# Anisotropy of $T_1$ for linear spin–orbit coupling

## Model and conventions

One electron of charge $-e$ (with $e>0$) and effective mass $m$ occupies a single valley and moves in the $xy$ plane in a circular harmonic well. The magnetic field is $\mathbf B=B\mathbf n$, where $\mathbf n$ is a unit vector. We write $r_1=x$, $r_2=y$, and $\boldsymbol\sigma$ for the Pauli matrices. The Hamiltonian of the electron is $H=H_{\rm orb}+H_Z+H_{\rm so}+V$, with

$$H_{\rm orb}=\frac{\pi_x^2+\pi_y^2}{2m}+\frac12 m\omega_0^2(x^2+y^2),\qquad H_Z=\frac12\hbar\omega_Z\,\mathbf n\cdot\boldsymbol\sigma ,$$

$$H_{\rm so}=a_1\pi_x\sigma_y+a_2\pi_y\sigma_x,\qquad V=e\,(\mathcal E_1x+\mathcal E_2y).$$

Here $\boldsymbol\pi=\mathbf p+e\mathbf A$ is the kinetic momentum, which reduces to $\mathbf p$ for an in-plane field. The premises are as follows.

1. The motion is strictly two-dimensional, so the field acts on it through its normal component: $\mathbf A=\tfrac12Bn_z(-y,x)$. We define $\omega_B=eB/m$ and the signed cyclotron frequency $\omega_c=\omega_Bn_z$.
2. The $g$ factor is positive and isotropic, and $\hbar\omega_Z=g\mu_BB$. The spin states $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ have $\mathbf n\cdot\boldsymbol\sigma=+1$ and $-1$, so $|{\uparrow}\rangle$ is the upper one.
3. The coefficients $a_1$ and $a_2$ are real velocities that do not depend on the field. They are treated to first order, with $\lambda=m\ell\max(|a_1|,|a_2|)/\hbar\ll1$ and $\ell=\sqrt{\hbar/m\omega_0}$.
4. The noise is an electric field $\boldsymbol{\mathcal E}$ of zero mean, uniform over the dot. It comes from a stationary bath that couples to the electron through $V$ alone, weakly enough for the golden rule. Its spectrum is $S_{ij}(\omega)=\int dt\,e^{i\omega t}\langle\mathcal E_i(t)\mathcal E_j(0)\rangle$. *Isotropic* means $S_{ij}(\omega)=\delta_{ij}S(\omega)$: the two components are equally strong and uncorrelated. The function $S$ does not depend on the magnetic field.
5. The thermal energy $k_BT$ lies far below the lowest orbital excitation energy. The Zeeman energy also lies below that energy, by a margin large compared with the spin–orbit matrix elements. Relaxation is then treated within the two lowest levels.

## Problem 1. Removing the spin–orbit term

*Find a unitary transformation that removes $H_{\rm so}$ to first order in $a_1$ and $a_2$. Which spin-dependent term does it leave behind?*

**Solution.** The vector potential commutes with the coordinates, so $[\pi_i,r_j]=-i\hbar\delta_{ij}$. For any field it follows that

$$[H_{\rm orb},r_j]=-\frac{i\hbar}{m}\pi_j .$$

Define the Hermitian operator

$$\Lambda=\boldsymbol\Omega\cdot\boldsymbol\sigma,\qquad \boldsymbol\Omega=\frac m\hbar\,(a_1x\,\hat{\mathbf y}+a_2y\,\hat{\mathbf x}).$$

Since $H_{\rm orb}$ does not act on the spin, the commutator above gives $i[H_{\rm orb},\Lambda]=H_{\rm so}$. Now expand

$$e^{i\Lambda}He^{-i\Lambda}=H+i[\Lambda,H]+\dots$$

and take the four parts of the commutator in turn. The term $i[\Lambda,H_{\rm orb}]=-H_{\rm so}$ cancels the spin–orbit coupling. The term $i[\Lambda,H_{\rm so}]$ is of second order. The term $i[\Lambda,V]$ vanishes, because $\Lambda$ commutes with $x$ and $y$. For the Zeeman part, the identity $[\mathbf u\cdot\boldsymbol\sigma,\mathbf v\cdot\boldsymbol\sigma]=2i(\mathbf u\times\mathbf v)\cdot\boldsymbol\sigma$ gives

$$W\equiv i[\Lambda,H_Z]=\hbar\omega_Z\,(\mathbf n\times\boldsymbol\Omega)\cdot\boldsymbol\sigma .$$

To first order the transformed Hamiltonian is therefore $H_{\rm orb}+H_Z+W+V$, with

$$W=m\omega_Z\,(x\,\mathbf b_1+y\,\mathbf b_2)\cdot\boldsymbol\sigma,\qquad \mathbf b_1=a_1\,\mathbf n\times\hat{\mathbf y},\qquad \mathbf b_2=a_2\,\mathbf n\times\hat{\mathbf x}. \tag{1}$$

The spin now sees an additional field that is perpendicular to $\mathbf n$ and proportional to the displacement of the electron. This term carries a factor $\omega_Z$ and vanishes at $B=0$. The coordinates, and with them the coupling to the noise, are unchanged by the transformation.

## Problem 2. The spin matrix elements

*Let $\beta_j=\langle{\downarrow}|\mathbf b_j\cdot\boldsymbol\sigma|{\uparrow}\rangle$. Express $|\beta_1|^2$, $|\beta_2|^2$ and $\beta_1^*\beta_2$ through the components of $\mathbf n$.*

**Solution.** Both vectors $\mathbf b_j$ are perpendicular to $\mathbf n$, so $\langle{\uparrow}|\mathbf b_j\cdot\boldsymbol\sigma|{\uparrow}\rangle=\mathbf b_j\cdot\mathbf n=0$. In the product

$$\beta_i^*\beta_j=\langle{\uparrow}|\mathbf b_i\cdot\boldsymbol\sigma|{\downarrow}\rangle\langle{\downarrow}|\mathbf b_j\cdot\boldsymbol\sigma|{\uparrow}\rangle$$

we may therefore replace the projector $|{\downarrow}\rangle\langle{\downarrow}|$ by the unit operator. The rule $(\mathbf u\cdot\boldsymbol\sigma)(\mathbf v\cdot\boldsymbol\sigma)=\mathbf u\cdot\mathbf v+i(\mathbf u\times\mathbf v)\cdot\boldsymbol\sigma$ then gives

$$\beta_i^*\beta_j=\mathbf b_i\cdot\mathbf b_j+i\,\mathbf n\cdot(\mathbf b_i\times\mathbf b_j).$$

In components, $\mathbf b_1=a_1(-n_z,0,n_x)$ and $\mathbf b_2=a_2(0,n_z,-n_y)$. Their scalar product is $-a_1a_2n_xn_y$, and their vector product is $-a_1a_2n_z\mathbf n$. Using $n_x^2+n_y^2+n_z^2=1$ we obtain

$$|\beta_1|^2=a_1^2(1-n_y^2),\qquad |\beta_2|^2=a_2^2(1-n_x^2),\qquad \beta_1^*\beta_2=-a_1a_2\,(n_xn_y+in_z). \tag{2}$$

These products do not depend on the phases chosen for the two spin states. We give the sum of the first two a name:

$$G(\mathbf n)=a_1^2(1-n_y^2)+a_2^2(1-n_x^2). \tag{3}$$

## Problem 3. The transition dipole

*Find the matrix elements $d_1$ and $d_2$ of $x$ and $y$ between the two lowest levels, to first order in the spin–orbit coupling and without expanding in $B$. Calculate $|d_1|^2+|d_2|^2$.*

**Solution.** Let $|k\rangle$ be the eigenstates of $H_{\rm orb}$, with excitation energies $\epsilon_k$ above the ground state $|0\rangle$. Inversion symmetry gives $\langle0|r_j|0\rangle=0$, so the sums below run over excited states. To first order in $W$ the upper and lower members of the lowest doublet are

$$|{+}\rangle=|0{\uparrow}\rangle-m\omega_Z\sum_{k,j}\frac{\beta_j\langle k|r_j|0\rangle}{\epsilon_k-\hbar\omega_Z}\,|k{\downarrow}\rangle ,$$

$$|{-}\rangle=|0{\downarrow}\rangle-m\omega_Z\sum_{k,j}\frac{\beta_j^*\langle k|r_j|0\rangle}{\epsilon_k+\hbar\omega_Z}\,|k{\uparrow}\rangle .$$

The dipole $d_i=\langle{-}|r_i|{+}\rangle$ receives one contribution from each admixture:

$$d_i=-m\omega_Z\sum_j\chi_{ij}(\omega_Z)\,\beta_j ,$$

$$\chi_{ij}(\omega)=\sum_k\left[\frac{\langle0|r_i|k\rangle\langle k|r_j|0\rangle}{\epsilon_k-\hbar\omega}+\frac{\langle0|r_j|k\rangle\langle k|r_i|0\rangle}{\epsilon_k+\hbar\omega}\right].$$

By the Kubo formula, $\chi_{ij}$ is the linear response of $\langle r_i\rangle$ in the orbital ground state to a force $F_je^{-i\omega t}$. Because $H_{\rm orb}$ is quadratic, the mean coordinates obey the classical equations of motion,

$$\ddot x+\omega_0^2x+\omega_c\dot y=\frac{F_1}{m}e^{-i\omega t},\qquad \ddot y+\omega_0^2y-\omega_c\dot x=\frac{F_2}{m}e^{-i\omega t}.$$

Set $\omega=\omega_Z$ and abbreviate

$$D=\omega_0^2-\omega_Z^2,\qquad \kappa=\omega_Z\omega_c=\omega_Z\omega_Bn_z .$$

The amplitudes satisfy $Dx-i\kappa y=F_1/m$ and $Dy+i\kappa x=F_2/m$, whose solution is

$$\chi(\omega_Z)=\frac{1}{m(D^2-\kappa^2)}\begin{pmatrix}D&i\kappa\\-i\kappa&D\end{pmatrix}.$$

The poles lie at the orbital frequencies $\omega_\pm=\sqrt{\omega_0^2+\omega_c^2/4}\pm|\omega_c|/2$. Premise 5 requires $\omega_Z<\omega_-$, which is equivalent to $D>|\kappa|$. The dipoles are

$$d_1=-\omega_Z\frac{D\beta_1+i\kappa\beta_2}{D^2-\kappa^2},\qquad d_2=-\omega_Z\frac{D\beta_2-i\kappa\beta_1}{D^2-\kappa^2}.$$

The squared moduli of the two numerators add up to $(D^2+\kappa^2)(|\beta_1|^2+|\beta_2|^2)-4D\kappa\,\mathrm{Im}(\beta_1^*\beta_2)$. With (2) and (3),

$$|\mathbf d|^2\equiv|d_1|^2+|d_2|^2=\omega_Z^2\,\frac{(D^2+\kappa^2)\,G(\mathbf n)+4D\kappa\,a_1a_2n_z}{(D^2-\kappa^2)^2}. \tag{4}$$

## Problem 4. The relaxation rate

*(a) Express $1/T_1$ through the dipole and the noise spectrum. (b) Find its dependence on the field direction at leading order in $B$. (c) Bound the next term of the expansion.*

**Solution.** (a) The matrix element of $V$ between the two levels is $e(d_1\mathcal E_1+d_2\mathcal E_2)$. The golden rule gives the downward and upward rates

$$\Gamma_\downarrow=\frac{e^2}{\hbar^2}\sum_{i,j}d_i^*d_j\,S_{ij}(\omega_Z),\qquad \Gamma_\uparrow=\frac{e^2}{\hbar^2}\sum_{i,j}d_id_j^*\,S_{ij}(-\omega_Z).$$

For isotropic noise the terms with $i\ne j$ vanish, and the two diagonal terms have equal weight. The population $P$ of the upper level obeys $\dot P=-\Gamma_\downarrow P+\Gamma_\uparrow(1-P)$. It approaches its stationary value at the rate $\Gamma_\downarrow+\Gamma_\uparrow$, which defines $1/T_1$. Hence

$$\frac1{T_1}=\frac{e^2}{\hbar^2}\,S_+(\omega_Z)\,|\mathbf d|^2,\qquad S_+(\omega)=S(\omega)+S(-\omega). \tag{5}$$

(b) Both $\omega_Z$ and $\omega_B$ are proportional to $B$. Thus $\kappa$ and $D-\omega_0^2$ are of order $B^2$, and (4) expands as

$$|\mathbf d|^2=\frac{\omega_Z^2}{\omega_0^4}\left[G+\frac{2\omega_Z^2}{\omega_0^2}\,G+\frac{4\omega_Z\omega_B}{\omega_0^2}\,a_1a_2n_z^2+O(B^4)\right]. \tag{6}$$

"Leading order in $B$" refers to this expansion of the dipole; the spectrum is kept at its value at $\omega_Z$. The first term gives

$$\boxed{\;\frac1{T_1}=\frac{e^2\omega_Z^2\,S_+(\omega_Z)}{\hbar^2\omega_0^4}\,\Big[a_1^2(1-n_y^2)+a_2^2(1-n_x^2)\Big]\;} \tag{7}$$

By premises 2 and 4 the prefactor depends on the magnitude of the field and not on its direction. The angular pattern is thus the same for every spectrum $S$. It is also insensitive to the signs of $a_1$ and $a_2$.

(c) Using the normalisation of $\mathbf n$, rewrite (3) as

$$G=a_1^2n_x^2+a_2^2n_y^2+(a_1^2+a_2^2)\,n_z^2 . \tag{8}$$

This shows that $2|a_1a_2|n_z^2\le(a_1^2+a_2^2)n_z^2\le G$. For every field direction, the two correction terms in (6) together are therefore at most $\delta\,G$ in magnitude, where

$$\delta=\frac{2\omega_Z(\omega_Z+\omega_B)}{\omega_0^2}.$$

Equation (7) holds under premises 1 to 5 together with $\delta\ll1$.

## Problem 5. Extreme directions and the sum rule

*Write $\Gamma(\mathbf n)=1/T_1$, and use (7) at a fixed magnitude of the field.*

*(a) Which directions give the largest and the smallest rate? When can the rate vanish?*

*(b) Show that the rates for any two perpendicular in-plane fields add up to the rate for a normal field.*

*(c) As an exercise, take the readings $T_1$ = 2 s for a field along $x$ and $T_1$ = 8 s for a field along $y$. Find $|a_2/a_1|$, and predict $T_1$ for a normal field and for a field along the in-plane diagonal.*

**Solution.** (a) By (8), $G$ is a weighted mean of the three values $a_1^2$, $a_2^2$ and $a_1^2+a_2^2$, with weights $n_x^2$, $n_y^2$ and $n_z^2$. Denoting the rates for fields along the axes by $\Gamma_x$, $\Gamma_y$ and $\Gamma_z$, we have

$$\Gamma(\mathbf n)=\Gamma_xn_x^2+\Gamma_yn_y^2+\Gamma_zn_z^2,\qquad \Gamma_x:\Gamma_y:\Gamma_z=a_1^2:a_2^2:(a_1^2+a_2^2).$$

A weighted mean lies between the smallest and the largest of its terms. The maximum is therefore reached for a normal field. The minimum is reached along $y$ if $|a_2|\le|a_1|$, and along $x$ if $|a_1|\le|a_2|$. Provided $S_+(\omega_Z)>0$, a direction of zero rate exists if and only if $a_1a_2=0$.

(b) For an in-plane field $\mathbf n=(\cos\varphi,\sin\varphi,0)$,

$$G(\varphi)=a_1^2\cos^2\varphi+a_2^2\sin^2\varphi .$$

Turning the field through $\pi/2$ interchanges $\cos^2\varphi$ and $\sin^2\varphi$. The sum $G(\varphi)+G(\varphi+\pi/2)$ is then $a_1^2+a_2^2$, which is $G(\hat{\mathbf z})$. The prefactor in (7) is common to the three fields, so for every $\varphi$

$$\boxed{\;\frac1{T_1(\varphi)}+\frac1{T_1(\varphi+\pi/2)}=\frac1{T_1(\hat{\mathbf z})}\;} \tag{9}$$

(c) The ratio of the couplings is $|a_2/a_1|=\sqrt{\Gamma_y/\Gamma_x}$, which equals 0.50. The sum rule gives $T_1=1/(\Gamma_x+\Gamma_y)$ = 1.6 s for the normal field. On the diagonal, $\varphi=\pi/4$, the rate is $(\Gamma_x+\Gamma_y)/2=\Gamma_z/2$, so $T_1$ = 3.2 s.

## Problem 6. The sum rule beyond leading order

*Using (4) in place of its leading term, find the ratio of the two sides of (9). At which order in $B$ does the ratio depart from 1?*

**Solution.** For an in-plane field $\kappa=0$, and (4) becomes $|\mathbf d|^2=\omega_Z^2G/D^2$. The in-plane pattern keeps its shape, and two perpendicular in-plane fields give the sum $\omega_Z^2(a_1^2+a_2^2)/D^2$ for every $\varphi$.

For the normal field put $n_z=1$ and $\eta=\omega_Z\omega_B/D$. Dividing (4) by the in-plane sum gives

$$\frac{\Gamma_z}{\Gamma(\varphi)+\Gamma(\varphi+\pi/2)}=\frac{1}{(1-\eta^2)^2}\left[1+\eta^2+\frac{4a_1a_2}{a_1^2+a_2^2}\,\eta\right]. \tag{10}$$

The ratio equals 1 at $\eta=0$, so the departure is due to the cyclotron motion in the normal field. If both couplings are present, the departure begins with the term linear in $\eta$. It is of order $B^2$ and has the sign of $a_1a_2$. If one coupling vanishes, the ratio is $1+3\eta^2+\dots$, and the departure is of order $B^4$.

## Problem 7. One coupling, with the field along its spin axis

*Let $a_2=0$. Find the angular dependence of the rate. For $\mathbf n=\hat{\mathbf y}$, decide whether higher orders in $a_1$, in $B$ or in the noise can produce relaxation.*

**Solution.** Let $\theta$ be the angle between the field and the $y$ axis. With $a_2=0$ we have $G=a_1^2\sin^2\theta$, and (7) reads

$$\frac1{T_1}=\Gamma_0\sin^2\theta,\qquad \Gamma_0=\frac{e^2a_1^2\omega_Z^2\,S_+(\omega_Z)}{\hbar^2\omega_0^4}. \tag{11}$$

The rate is $\Gamma_0$ for all fields in the $xz$ plane, and it vanishes for a field along $y$.

To examine this zero, return to the untransformed Hamiltonian. For $\mathbf n=\hat{\mathbf y}$ the vector potential vanishes, and

$$H=H_{\rm orb}+V+\left(a_1p_x+\tfrac12\hbar\omega_Z\right)\sigma_y .$$

The spin enters through $\sigma_y$ alone, and the bath does not act on the spin. Hence $\sigma_y$ commutes with the full Hamiltonian of electron and bath, and the probabilities of its eigenvalues $s=\pm1$ are constant in time.

These eigenvalues label the two levels of the doublet. In the sector $s$, completing the square gives

$$\frac{p_x^2}{2m}+s\,a_1p_x=\frac{(p_x+s\,ma_1)^2}{2m}-\frac12ma_1^2 .$$

If $\phi_0(x,y)$ is the oscillator ground state, the lowest state in each sector and its energy, in the absence of $V$, are

$$\psi_s=e^{-is\,ma_1x/\hbar}\,\phi_0(x,y)\,|s\rangle,\qquad E_s=\hbar\omega_0-\tfrac12ma_1^2+\tfrac12s\,\hbar\omega_Z .$$

The two spinors are orthogonal, so no spin-independent operator connects these states. For $a_2=0$ and a field along $y$, the model therefore has $1/T_1=0$ to all orders in $a_1$, in $B$ and in the noise. The conservation of $\sigma_y$ uses neither the circular shape of the well nor the isotropy of the noise. It holds for any spin-independent confinement and any spin-independent noise.

## Problem 8. A silicon dot tuned to $a_2=0$

*A model of a single-valley silicon dot has the assumed parameters $m$ = 0.2 $m_e$, $g$ = 2, $\hbar\omega_0$ = 2 meV and $a_1$ = 20 m/s, and is tuned to $a_2=0$. Each component of the electric field is assumed to be the Johnson–Nyquist voltage of its own resistor, $R$ = 1000 Ω, divided by a length $L$ = 100 nm:*

$$S(\omega)=\frac{2R\,\hbar\omega}{L^2\left(1-e^{-\hbar\omega/k_BT}\right)}.$$

*The field is $B$ = 1 T and the temperature is $T$ = 0.1 K. All results refer to this model.*

*(a) Check the premises.*

*(b) Find the rates for a field along $x$, along the in-plane diagonal, along $z$ and along $y$, and test the sum rule.*

*(c) The dot is to be operated with the field along $y$. Find $T_1$ if the field is misaligned by 2°, if a residual coupling $a_2=\varepsilon a_1$ with $\varepsilon$ = 0.05 remains, and if both errors occur. Which errors are compatible with $T_1\ge T_*$ for $T_*$ = 100 s?*

**Solution.** (a) The dot has $\ell$ = 13.8 nm, so $\lambda$ = 4.77 × 10⁻⁴, which is small compared with 1. The lowest orbital excitation energy $\hbar\omega_-$ is smallest for a normal field, where it is 1.73 meV. The Zeeman energy, 0.116 meV, is less than a tenth of this. The thermal energy, 0.00862 meV, is less than a hundredth of it. The expansion parameter of Problem 4 is $\delta$ = 0.040, so (7) applies.

(b) Adding the spectrum at positive and negative frequency gives

$$S_+(\omega)=\frac{2R\,\hbar\omega}{L^2}\coth\frac{\hbar\omega}{2k_BT}.$$

Inserting this in (11),

$$\Gamma_0=\frac{2e^2R\,a_1^2\,\omega_Z^3}{\hbar L^2\omega_0^4}\coth\frac{\hbar\omega_Z}{2k_BT}.$$

With $\omega_Z$ = 1.76 × 10¹¹ s⁻¹ and $\omega_0$ = 3.04 × 10¹² s⁻¹, the result is $\Gamma_0$ = 1.24 s⁻¹, or $1/\Gamma_0$ = 0.805 s. The table compares the leading-order rates with those from (4) and (5).

| Field direction | $G/a_1^2$ | $1/T_1$ from (7), in s⁻¹ | $1/T_1$ from (4) and (5), in s⁻¹ |
|---|---|---|---|
| $\hat{\mathbf x}$ | 1 | 1.243 | 1.251 |
| $(\hat{\mathbf x}\pm\hat{\mathbf y})/\sqrt2$ | 1/2 | 0.6215 | 0.6256 |
| $\hat{\mathbf z}$ | 1 | 1.243 | 1.252 |
| $\hat{\mathbf y}$ | 0 | 0 | 0 |

At leading order the sum rule reads $\Gamma_0+0=\Gamma_0$ for the two axes and $\Gamma_0/2+\Gamma_0/2=\Gamma_0$ for the two diagonals. In the last column the normal-field rate exceeds either sum by the fraction 8.5 × 10⁻⁴. This agrees with the term $3\eta^2$ of Problem 6, since $\eta$ = 0.0168.

(c) With both errors present, (7) gives

$$\frac1{T_1}=\Gamma_0\left[\sin^2\theta+\varepsilon^2(1-n_x^2)\right].$$

The misalignment alone gives $T_1=1/(\Gamma_0\sin^2\theta)$ = 661 s, whichever way the field is tilted. The residual coupling alone gives $T_1=1/(\Gamma_0\varepsilon^2)$ = 322 s. With both errors, the rate at fixed $\theta$ is largest for a tilt towards $z$, where $n_x=0$. The two rates then add, and $T_1$ = 216 s.

The target is met for every direction of tilt when

$$\sin^2\theta+\varepsilon^2\le\frac{1}{\Gamma_0T_*},$$

and the right-hand side equals 0.00805. This allows a misalignment of up to 5.1° when $\varepsilon=0$, or a residual coupling of up to $|\varepsilon|$ = 0.090 when $\theta=0$.

A residual coupling cuts off the divergence of $T_1$ at small $\theta$ and leaves a plateau at $1/(\Gamma_0\varepsilon^2)$. The figure shows $T_1$ from (7) for the model dot at $B$ = 1 T and $T$ = 0.1 K, with the field tilted from $y$ towards $z$, for $\varepsilon=0$, 0.05 and 0.15. The largest of these couplings misses the target $T_*$ even at perfect alignment, while at large angles all three curves come close to $1/\Gamma_0$ = 0.805 s.

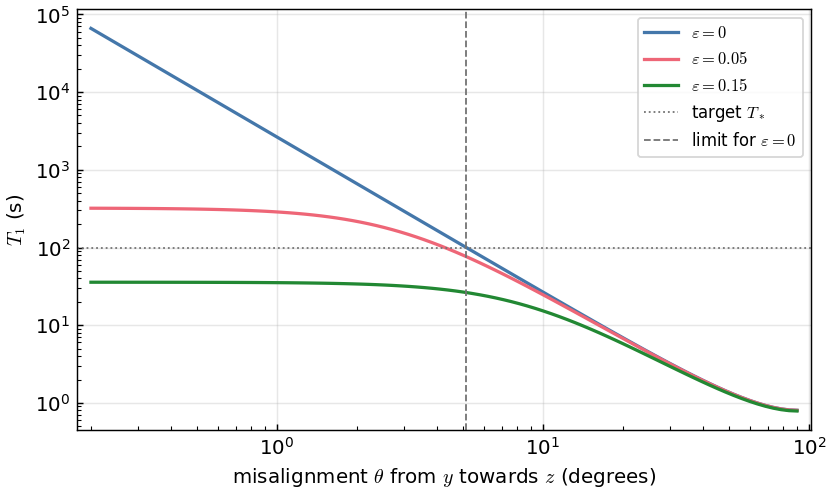

At the operating point itself, $a_2=0$ with the field along $y$, the model dot has $1/T_1=0$, and the rate grows quadratically with either error. The same field applied along $x$ or along $z$ gives $T_1$ = 0.805 s at leading order.